# Convergence rate of the independence sampler: limits and scaling

An independence sampler draws each trial configuration $y$ from a fixed distribution $q$, such as a learned model, regardless of the current configuration $x$. To sample a target distribution $p$, it accepts the trial with probability $\min[1,w(y)/w(x)]$, where $w=p/q$, and otherwise repeats $x$. Both distributions are normalised and positive. The largest weight, $w^*=\sup w$, sets the convergence rate.

Let $P$ be the transition matrix. After $n$ steps from $x$, the total-variation distance from the target is

$$D_n(x)=\tfrac12\sum_y\left|P^n(x,y)-p(y)\right|.$$

The spectral gap is one minus the top of the spectrum of $P$, with the stationary mode removed.

## The rate

Take a finite set of configurations. Since $\sum_y q(y)w(y)=1$, we have $w^*\ge1$. Equality means $q=p$ and convergence in one step, so let $w^*>1$ and write $\varepsilon=1/w^*$. For $y\ne x$,

$$P(x,y)=p(y)\min\left[\frac1{w(x)},\frac1{w(y)}\right]\ge\varepsilon\,p(y).$$

The product $p(x)P(x,y)$ is symmetric, so the chain is reversible and $p$ is stationary. The inequality also holds for $y=x$, because $P(x,x)\ge q(x)\ge\varepsilon p(x)$.

Let $\Pi$ be the matrix whose rows all equal $p$. Then $P=\varepsilon\Pi+(1-\varepsilon)R$, where $R$ is another transition matrix that preserves $p$. From $R\Pi=\Pi R=\Pi$ follows

$$P^n-\Pi=(1-\varepsilon)^n(R^n-\Pi).$$

Two distributions are at most a distance 1 apart, so $D_n\le(1-\varepsilon)^n$. The eigenvalues of $R$ have modulus at most 1, so no nonstationary eigenvalue of $P$ exceeds $1-\varepsilon$.

Now start at a configuration $x^*$ of largest weight, and let $e_*$ be the distribution concentrated there. One step gives $\varepsilon p+(1-\varepsilon)e_*$. Hence $e_*-p$ is a left eigenvector with eigenvalue $1-\varepsilon$, and the bound on the rate is attained:

$$\boxed{\text{gap}=\frac1{w^*},\qquad D_n(x)\le\left(1-\frac1{w^*}\right)^n}$$

$$D_n(x^*)=[1-p(x^*)]\left(1-\frac1{w^*}\right)^n.$$

Define the relaxation time, in steps, by $\tau=-1/\ln(1-1/w^*)$. A tolerance $\eta$ is met from every start once $n\ge\tau\ln(1/\eta)$. With $L=\ln w^*$, expanding the logarithm gives

$$\frac1\tau=\ln\frac1L+\frac L2+O(L^2)\qquad(L\ll1),$$

$$\tau=w^*-\frac12-\frac1{12w^*}+O(w^{*-2})\qquad(L\gg1).$$

We place the crossover at $L=1$, where $\tau$ is 2.18 steps.

## A model alloy and its dimensionless groups

Model a Cu–Au contact alloy as $N$ independent sites that exchange atoms with a reservoir at temperature $T$. Each site holds Au with probability $c$, which the reservoir keeps fixed when $T$ changes. Assume that the learned model overestimates the energy of each Au atom by $\delta>0$. This error is an assumed parameter, and all results below belong to the model.

The two energies $\delta$ and $k_BT$ form one ratio, $u=\delta/k_BT$, so the dimensionless groups are $N$, $c$ and $u$. For a configuration with $m$ Au atoms,

$$q=\frac{p\,e^{-um}}{z^N},\qquad z=1-c+ce^{-u},\qquad w_m=z^Ne^{um}.$$

The weight is largest for the all-Au configuration, $m=N$, which gives

$$L=N\ln\left[c+(1-c)e^u\right].$$

For $\delta<0$, exchange the species: replace $u$ by $|u|$ and $c$ by $1-c$.

## Limits of each parameter

**Size.** $L$ is proportional to $N$, so doubling the cell squares $w^*$. Solving $L=1$ gives the first crossover in the error:

$$u_1=\ln\frac{e^{1/N}-c}{1-c}=\frac1{N(1-c)}+O(N^{-2}).$$

Keeping the gap fixed in a growing cell therefore requires the error per atom to fall as $1/N$.

**Error and temperature.** A small error or a high temperature gives, by Taylor expansion,

$$\frac LN=(1-c)u+\tfrac12c(1-c)u^2+O(u^3).$$

For a large error or a low temperature, factor out $(1-c)e^u$:

$$\frac LN=u+\ln(1-c)+\frac c{1-c}e^{-u}+O(e^{-2u}).$$

In this limit $\tau\simeq(1-c)^Ne^{N\delta/k_BT}$, an Arrhenius law whose activation energy is the error summed over the whole cell. The asymptotes $(1-c)u$ and $u+\ln(1-c)$ cross at $u_3=-\ln(1-c)/c$.

**Composition.** At fixed $u$, with $b=(1-c)(e^u-1)$, we have $L/N=\ln(1+b)$. The two dilute limits are

$$\frac LN=u-c(1-e^{-u})+O(c^2)\qquad(c\to0),$$

$$\frac LN=b-\tfrac12b^2+O(b^3)\qquad(c\to1).$$

The crossover from linear to logarithmic growth, $b=1$, falls inside $0<c<1$ when $u>\ln2$. Since $L$ decreases with $c$, the gap is smallest when the under-proposed species is dilute.

## Acceptance has a different scale

Let $p_m=\binom Nm c^m(1-c)^{N-m}$. Averaging over the stationary chain, and counting a proposal of the current configuration as accepted, gives the mean acceptance

$$\bar a=\sum_{m,m'}p_m\,p_{m'}\min\left(\frac1{w_m},\frac1{w_{m'}}\right).$$

Take $N\to\infty$ and $u\to0$ with $c$ and $v=Nc(1-c)u^2$ fixed. By the central limit theorem, $\ln w$ becomes Gaussian with variance $v$ under both $p$ and $q$. Its mean is lower by $v$ under $q$, because the proposed Au fraction is lower by $c(1-c)u$ to first order.

The quantity $\Delta=\ln[w(y)/w(x)]$ is then Gaussian with mean $-v$ and variance $2v$. Averaging $\min(1,e^\Delta)$ gives

$$\bar a=\operatorname{erfc}\left(\sqrt v/2\right).$$

For small $v$ this is $1-\sqrt{v/\pi}+O(v^{3/2})$. For large $v$ it is

$$\bar a=\frac{2e^{-v/4}}{\sqrt{\pi v}}\left[1-\frac2v+O(v^{-2})\right].$$

The crossover $v=1$ lies at $u_2=1/\sqrt{Nc(1-c)}$. Inserting $u_2$ into the small-$u$ expansion gives

$$L=\sqrt{N(1-c)/c}+\tfrac12+O(N^{-1/2}).$$

At fixed acceptance, the relaxation time thus grows exponentially in $\sqrt N$.

## Numbers for the cell

Take 64 sites, an Au fraction of 0.25 and a temperature of 600 K, so that $k_BT$ is 51.7 meV. The crossovers $u_1$, $u_2$ and $u_3$ correspond to errors of 1.07, 14.9 and 59.5 meV. Four assumed errors give:

| $\delta$ (meV) | $u$ | $w^*$ | $\tau$ (steps) | $\bar a$, double sum | $\bar a$, Gaussian limit |
|---|---|---|---|---|---|
| 1 | 0.0193 | 2.54 | 1.99 | 0.962 | 0.962 |
| 5 | 0.0967 | 110 | 109 | 0.816 | 0.813 |
| 10 | 0.193 | 1.34 × 10⁴ | 1.34 × 10⁴ | 0.645 | 0.636 |
| 20 | 0.387 | 2.68 × 10⁸ | 2.68 × 10⁸ | 0.370 | 0.343 |

At 10 meV, the bound guarantees a tolerance of 0.01 after 6.16 × 10⁴ steps. Between $u_1$ and $u_2$ the Gaussian-limit acceptance stays at or above 0.480, while $w^*$ climbs from $e$ to 1.68 × 10⁶.

The two measures separate because the gap is set by the all-Au configuration, whose target probability is $c^N$, here 2.94 × 10⁻³⁹. That configuration enters the mean acceptance with this same small probability. A high acceptance therefore does not establish a large gap.

The gap collapses while most trials are still accepted, as the plot of both against the error $\delta$ shows for 64 sites, an Au fraction of 0.25 and 600 K. The gap has fallen to $1/e$ at $u_1$, an error of 1.07 meV, whereas the acceptance drops to about one half only near $u_2$, at 14.9 meV. The points are the double sums from the table, which lie close to the Gaussian limit.

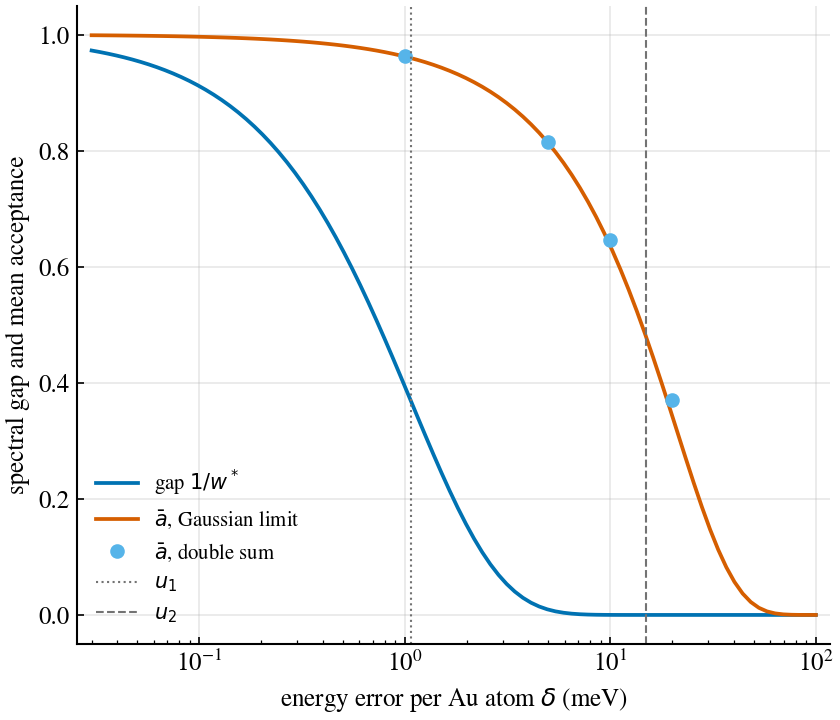

## Continuous coordinates and infinite weight

Now let $p$ and $q$ be densities, with $w$ continuous. The decomposition of $P$ and the upper bound carry over with integrals in place of sums. The probability of accepting a move from $x$ obeys

$$\int q(y)\min\left[1,\frac{w(y)}{w(x)}\right]dy\le\frac1{w(x)}.$$

For any $M$ with $1<M<w^*$, the region $w>M$ has positive probability. A chain started in it is still at its starting point after $n$ steps with probability at least $(1-1/M)^n$. A single point has zero target probability, so $D_n(x)\ge(1-1/M)^n$.

Using the indicator of a subset $A$ of this region in the Rayleigh variational principle bounds the gap above by $1/\{M[1-p(A)]\}$. Letting $p(A)\to0$ and $M\to w^*$ shows that the gap is again $1/w^*$.

Geometric ergodicity means $D_n(x)\le C(x)\rho^n$ for almost every $x$, with finite $C(x)$ and a common $\rho<1$. If $w^*$ is infinite, we can choose $M$ with $1-1/M>\rho$, which contradicts this. **With infinite $w^*$, the gap is zero and the chain is not geometrically ergodic.**

Give the model alloy $d=3N$ classical harmonic displacements, assumed independent of the site occupations. Assume that the proposal reproduces their Boltzmann distribution at a training temperature $T_0$. By equipartition, its variances are $s=T_0/T$ times those of the target. With the displacements $\xi$ measured in units of their target standard deviations,

$$w=s^{d/2}\exp\left[-\tfrac12\left(1-\frac1s\right)|\xi|^2\right].$$

The stiffnesses and masses do not appear, and there are two regimes.

- For $s\ge1$, the maximum is at $\xi=0$ and $w^*=s^{d/2}$. Near $s=1$, $L=\tfrac d2[(s-1)-\tfrac12(s-1)^2+\dots]$. The crossover $L=1$ lies at $s=e^{2/d}$, which for this cell puts $T_0$ at 6.28 K above $T$.
- For $s<1$, the weight grows without bound with $|\xi|$. Any training temperature below $T$ therefore destroys geometric ergodicity in this model.

An assumed $T_0$ of 630 K gives a displacement factor of 108 in $w^*$. Independent factors multiply, so with an occupation error of 5 meV the full sampler has $w^*$ equal to 1.19 × 10⁴ and a gap of 8.43 × 10⁻⁵.